# Discrete Boltzmann collapse at a point dopant

**Lecturer:** Take one donor, a fixed point charge $+q$ with $q>0$, in a medium of scalar permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ at temperature $T$. The potential $\phi$ is zero far away, where the electron density is $n_0$ and a uniform positive background balances it. Electrons obey Boltzmann statistics, and

$$l_B=\frac{q^2}{4\pi\varepsilon kT}$$

is the distance at which the donor's bare potential energy equals $kT$ in magnitude.

**Student:** I would refine the mesh around the donor until the electron count stops changing.

**Lecturer:** First find out whether there is a number for it to converge to.

## Problem 1: the continuum count

*The bare potential $\phi=q/(4\pi\varepsilon r)$ gives $n(r)=n_0e^{l_B/r}$. Count the electrons between radii $b$ and $R$, and find the behaviour as $b\to0$ at fixed $R$.*

**Solution.**

**Lecturer:** The count is

$$N_b=4\pi n_0\int_b^R r^2e^{l_B/r}\,dr .$$

Substitute $u=l_B/r$, so that $r^2dr=-l_B^3u^{-4}du$. With $U=l_B/b$,

$$N_b=4\pi n_0l_B^3\int_{l_B/R}^{U}\frac{e^u}{u^4}\,du .$$

**Student:** The volume element has $r^2$. Surely that tames the centre.

**Lecturer:** It became $u^{-4}$, and the exponential series gives $e^u>u^4/24$ for $u>0$. The integrand therefore exceeds $1/24$, and the integral grows without bound as $U\to\infty$.

For the rate, compare the integral with $e^UU^{-4}$. Both diverge, and the ratio of their derivatives is

$$\frac{e^UU^{-4}}{e^UU^{-4}(1-4/U)}\to1 .$$

By L'Hôpital's rule,

$$N_b\sim4\pi n_0\frac{b^4}{l_B}\,e^{l_B/b}\qquad(b\to0).$$

The bare classical problem has no finite electron count around the donor.

## Problem 2: why drift-diffusion inherits this

**Student:** My simulator solves for currents. I never told it to use $e^{q\phi/kT}$.

**Lecturer:** Then derive what it does on one mesh edge.

*An edge of length $h$ joins nodes $i$ and $j$. Let $s$ run from 0 to 1 along it, let $q\phi/kT$ rise linearly by $\delta$, and let the diffusion coefficient $D$ be constant, with the Einstein relation for the mobility. Find the steady electron flux without generation or recombination on the edge, and the density ratio at zero flux.*

**Solution.**

**Lecturer:** Counted positive from $i$ to $j$, the particle flux density is

$$F=\frac Dh\left(n\delta-\frac{dn}{ds}\right),$$

because electrons drift towards higher potential. In the steady state $F$ is constant along the edge. For $\delta\ne0$ the solution with end values $n_i$ and $n_j$ is

$$n(s)=\frac{n_ie^\delta-n_j+(n_j-n_i)e^{\delta s}}{e^\delta-1}.$$

Inserting it makes the terms in $e^{\delta s}$ cancel:

$$F=\frac Dh\,\frac{\delta\,(n_ie^\delta-n_j)}{e^\delta-1}.$$

This is the Scharfetter–Gummel flux. Its limit for $\delta\to0$ is $D(n_i-n_j)/h$.

**Student:** And at equilibrium?

**Lecturer:** Detailed balance makes the flux on each edge vanish, so $n_j=n_ie^\delta$. Multiply these ratios along a path from far away to node $i$. The potential steps add up, and

$$n_i=n_0\,e^{q\phi_i/kT}.$$

The discrete equations therefore carry the Boltzmann factor from node to node, however large the step $\delta$ is.

## Problem 3: the potential at the donor's own node

**Student:** But a mesh has no point $r=0$ with infinite potential. The donor node gets a finite value, so the divergence is gone.

**Lecturer:** Finite at each $h$. Let us see how it depends on $h$.

*Use an unbounded cubic mesh of spacing $h$, with a box of volume $h^3$ around each node. Assign the whole donor charge to one node. Find its potential, with no charge from electrons or background included.*

**Solution.**

**Lecturer:** Gauss's law for a box has six faces of area $h^2$, each with normal field $(\phi_i-\phi_j)/h$. Hence

$$\varepsilon h\sum_{j}(\phi_i-\phi_j)=q\,\delta_{i0},$$

where $j$ runs over the six neighbours and $\delta_{i0}$ is 1 at the donor node and 0 elsewhere. Write $\phi_i=qG_i/(\varepsilon h)$. The pure number $G_i$ obeys

$$6G_i-\sum_jG_j=\delta_{i0}.$$

A Fourier transform over the mesh gives, at the donor node,

$$G_0=\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}\frac{d^3k}{(2\pi)^3}\,\frac{1}{6-2\cos k_x-2\cos k_y-2\cos k_z}.$$

Write the fraction as $\int_0^\infty e^{-At}dt$, with $A$ its denominator. Each angular integral then yields a modified Bessel function, $\frac1{2\pi}\int_{-\pi}^{\pi}e^{2t\cos k}dk=I_0(2t)$, and

$$G_0=\int_0^\infty e^{-6t}I_0(2t)^3\,dt .$$

For large $t$ the integrand approaches $(4\pi t)^{-3/2}$, so the integral converges. Its value is 0.25273. In Coulomb form,

$$\phi_0=c\,\frac{q}{4\pi\varepsilon h},\qquad c=4\pi G_0 ,$$

with $c=$ 3.176.

**Student:** So the node behaves like a point at distance $h/c$ from the charge.

**Lecturer:** Yes, as far as its potential goes. That distance shrinks in proportion to $h$, and the potential grows as $1/h$.

## Problem 4: the charge in the box

*Find the electron number in the donor box in this bare potential. Show that it dominates the count in any fixed volume $V$ around the donor as $h\to0$, and find the spacing below which refinement raises it.*

**Solution.**

**Lecturer:** Problems 2 and 3 give $q\phi_0/kT=c\,l_B/h$. The box assigns the nodal density to its whole volume:

$$N(h)=n_0h^3\,e^{c\,l_B/h}.$$

**Student:** Problem 1 had $b^4/l_B$ in front. Now you have $h^3$. Which one is right?

**Lecturer:** Both, for different sums. Near the cut-off radius the continuum density falls by a factor $e$ over a distance of about $b^2/l_B$. A shell of area $4\pi b^2$ and that thickness has volume $4\pi b^4/l_B$. The mesh does not resolve this fall inside a box, so its volume factor is $h^3$.

**Student:** You also dropped all the other boxes. There are more and more of them as $h$ shrinks.

**Lecturer:** Then bound them. The equation at the donor node reads $6G_0-6G_1=1$, where $G_1$ belongs to a nearest neighbour. So

$$G_1=G_0-\tfrac16 .$$

The Fourier integral also gives $G_1=\int_0^\infty e^{-6t}I_0(2t)^2I_1(2t)\,dt>0$. Away from the donor, each $G_i$ is the average of its six neighbours, and $G_i\to0$ at infinity. If a farther node exceeded $G_1$, a largest value would be attained among the farther nodes. Averaging would force that value on its neighbours, and step by step on a nearest neighbour of the donor, a contradiction. Thus $G_i\le G_1$ for each node other than the donor's.

The volume $V$ holds $V/h^3$ boxes, so

$$\frac{\text{electrons in the other boxes}}{\text{electrons in the donor box}}\le\frac{V}{h^3}\,e^{-2\pi l_B/(3h)}\to0 .$$

The exponential beats the growing number of boxes.

**Student:** And for coarse meshes $h^3$ wins?

**Lecturer:** Differentiate the logarithm:

$$\frac{d\ln N}{dh}=\frac3h-\frac{c\,l_B}{h^2}.$$

It vanishes at $h_*=c\,l_B/3$, is negative below and positive above. The minimum is

$$N(h_*)=n_0\left(\frac{e\,c\,l_B}{3}\right)^3 .$$

Below $h_*$ each refinement puts more electrons into the donor box. If $N(h_*)<1$, there is one spacing $h_1<h_*$ with $N(h_1)=1$, because $N$ falls continuously from infinity to its minimum as $h$ rises from 0 to $h_*$.

## Problem 5: spreading the donor over nodes

**Student:** Then I refuse to put the charge on one node. I spread it over the neighbours, and the problem disappears.

**Lecturer:** Try it.

*Leave a fraction $w$ of the donor charge on the central node, with $0\le w\le1$, and put $(1-w)/6$ on each of the six neighbours. Find the new coefficient $c_w$ at the central node and the change at all other nodes.*

**Solution.**

**Lecturer:** The equations are linear. By the symmetry of the mesh, the six neighbour charges produce at node $i$ the average of $G$ over the neighbours of $i$. The equation for $G$ says that this average is $G_i-\delta_{i0}/6$. The total is

$$wG_i+(1-w)\left(G_i-\frac{\delta_{i0}}6\right)=G_i-\frac{1-w}{6}\,\delta_{i0}.$$

The potential changes at the central node and nowhere else. There,

$$c_w=c-\frac{2\pi}{3}(1-w).$$

| $w$ | $c_w$ |
|---|---|
| 1 | 3.176 |
| 1/2 | 2.129 |
| 0 | 1.082 |

**Student:** At $w=0$ there is no charge on the node at all, and $c_w$ is still positive.

**Lecturer:** The neighbours carry the charge, and they sit at distance $h$. At $w=0$ the central node and its six neighbours share the value $4\pi G_1$. The assignment sets the coefficient, while the exponent keeps its form $c_wl_B/h$. It diverges as $h\to0$ for each $w$ in the range, because the spread shrinks with the mesh.

## Problem 6: letting the electrons screen

**Student:** I have a stronger objection. A box with a thousand electrons would repel the next one. Your $N(h)$ ignores that.

**Lecturer:** Correct. The formula holds for the bare potential. Put the electrons' charge back in the box where they pile up.

*Return to $w=1$. Let $X$ be the excess electron number in the donor box above the background value $\nu=n_0h^3$, and hold all other boxes neutral. Find $X$ and its limit for $h\to0$.*

**Solution.**

**Lecturer:** The donor box now holds the net charge $q(1-X)$. With $\lambda=c\,l_B/h$, its potential satisfies $q\phi_0/kT=\lambda(1-X)$. The Boltzmann relation for the box becomes

$$X=\nu\left(e^{\lambda(1-X)}-1\right).$$

The right side falls with $X$ while the left side rises. At $X=0$ the right side is larger, and at $X=1$ it is zero. There is one solution, and it lies between 0 and 1.

To write it out, set $Y=X+\nu$. Then $Ye^{\lambda Y}=\nu e^{\lambda(1+\nu)}$. Multiplying by $\lambda$ brings in the Lambert function $W$, defined by $We^W=z$:

$$X=\frac1\lambda\,W\!\left(\lambda\nu\,e^{\lambda(1+\nu)}\right)-\nu .$$

**Student:** So $X$ stays below one electron. The collapse is cured.

**Lecturer:** Solve the relation for the remaining charge and use $X<1$:

$$1-X=\frac1\lambda\ln\left(1+\frac X\nu\right)<\frac{h}{c\,l_B}\ln\left(1+\frac1{n_0h^3}\right).$$

The right side goes to zero with $h$, since $h\ln(1/h)$ does. Hence $X\to1$. The runaway number is gone, but in this model the mesh neutralises the donor in the limit, at any fixed temperature and any fixed $n_0>0$.

**Student:** A donor can bind an electron. Why call that artificial?

**Lecturer:** Look at the depth of the well for the first electron:

$$E_h=q\phi_0=\frac{c\,q^2}{4\pi\varepsilon h}.$$

It contains the mesh spacing and diverges as $h\to0$. A binding energy that belongs to the donor would not depend on $h$. That dependence is what makes the trapping artificial.

## Problem 7: Si donors in GaN

*Model a Si donor in GaN as the point charge above, at 300 K and with an assumed far density $n_0$ of 1 × 10¹⁷ cm⁻³. Find the spacing at which the bare count reaches one electron, and the occupancy for spacings of 5, 2, 1 and 0.5 nm.*

**Solution.**

**Student:** Which permittivity? GaN is wurtzite, and you have been using a scalar.

**Lecturer:** The compiled static value along the $c$ axis is 10.4 (Ioffe Institute, 300 K). I take it as the scalar of the model, and repeat the calculation with an assumed scalar of 9 to see how much the choice matters.

| Quantity | $\varepsilon_r=$ 10.4 | $\varepsilon_r=$ 9 |
|---|---|---|
| $l_B$ (nm) | 5.36 | 6.19 |
| $h_*=c\,l_B/3$ (nm) | 5.67 | 6.55 |
| $N(h_*)$ | 0.366 | 0.565 |
| $h_1$, where $N=1$ (nm) | 2.76 | 3.74 |

Both minima lie below one, so $h_1$ exists in both columns. It follows from $n_0h_1^3e^{c\,l_B/h_1}=1$ on the branch $h_1<h_*$.

**Student:** My notes say that trapping appears for $h\ll l_B$. Here $h_1$ is 0.52 of $l_B$ in the first column.

**Lecturer:** The condition $h\ll l_B$ describes the limit in which the exponential takes over. The spacing at which the count reaches one also depends on $n_0$, and here it is more than a quarter of $l_B$ in both columns.

Now the four meshes. The depth $E_h$ and the bare count $N$ belong to the first permittivity. The last two columns contain the self-consistent excess of Problem 6.

| $h$ (nm) | $E_h$ (eV) | bare $N$ | $X$, $\varepsilon_r=$ 10.4 | $X$, $\varepsilon_r=$ 9 |
|---|---|---|---|---|
| 5 | 0.0879 | 0.375 | 0.186 | 0.238 |
| 2 | 0.220 | 3.95 | 0.302 | 0.374 |
| 1 | 0.440 | 2440 | 0.499 | 0.561 |
| 0.5 | 0.879 | 7.43 × 10⁹ | 0.679 | 0.721 |

**Student:** The bare count explodes, while $X$ creeps up.

**Lecturer:** Each captured fraction of an electron lowers the well for the rest. Still, $X$ rises at each refinement in the table, for both permittivities.

The bare count $N$ is compared with the self-consistent excess $X$ in the plot, over a range of mesh spacings $h$ at $\varepsilon_r=$ 10.4, $T=$ 300 K and $n_0=$ 1 × 10¹⁷ cm⁻³. As the mesh is refined, $N$ passes one electron at $h_1=$ 2.76 nm and climbs steeply, while $X$ stays below one.

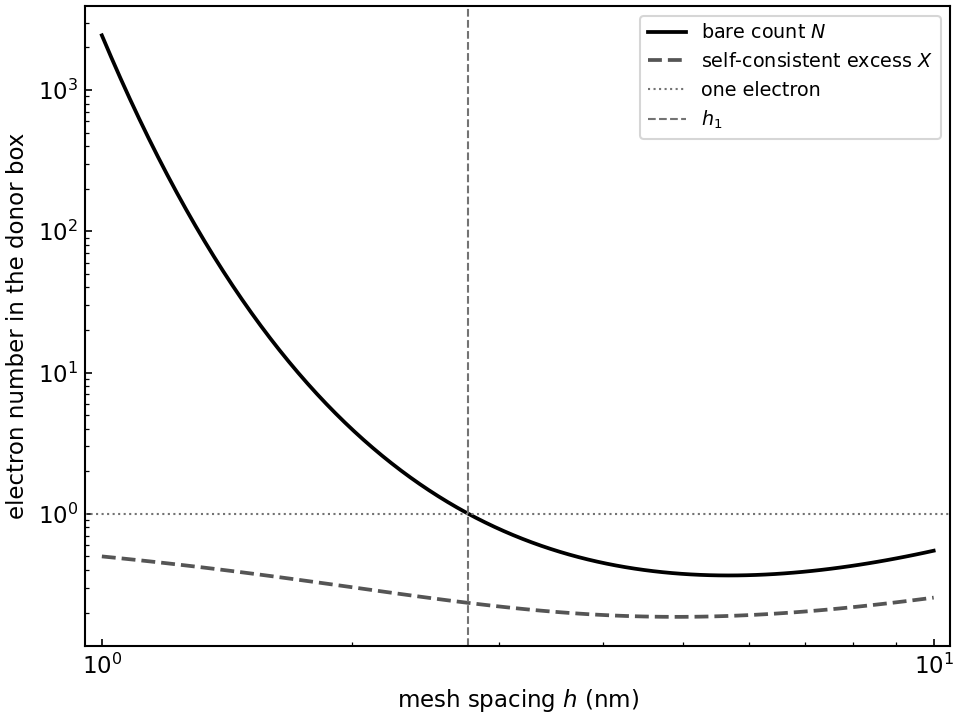

**Student:** What does this do to a mismatch simulation? I care about the spread of the potential, not about one box.

**Lecturer:** Seen from any other node, the donor box acts as a charge $q(1-X)$. Place many donors at random, give each the same $X$, and observe a node that carries no donor. By superposition, the random part of its potential is multiplied by $1-X$, and its variance by $(1-X)^2$. For $h=$ 1 nm and the first permittivity, that factor is 0.251.

**Student:** So refining the mesh changes the variance I report, with the same donors in the same places.

**Lecturer:** In this model, yes. The cause is the product of two steps you can now check separately: the donor node's potential scales as $1/h$, and the zero-current edge relation puts that potential into an exponent,

$$N(h)=n_0h^3\exp\!\left(\frac{c\,l_B}{h}\right),\qquad c=4\pi G_0\ \text{for the whole charge on one node}.$$

With the box's own electron charge included, the divergence of $N$ turns into $X\to1$, a donor neutralised by its mesh.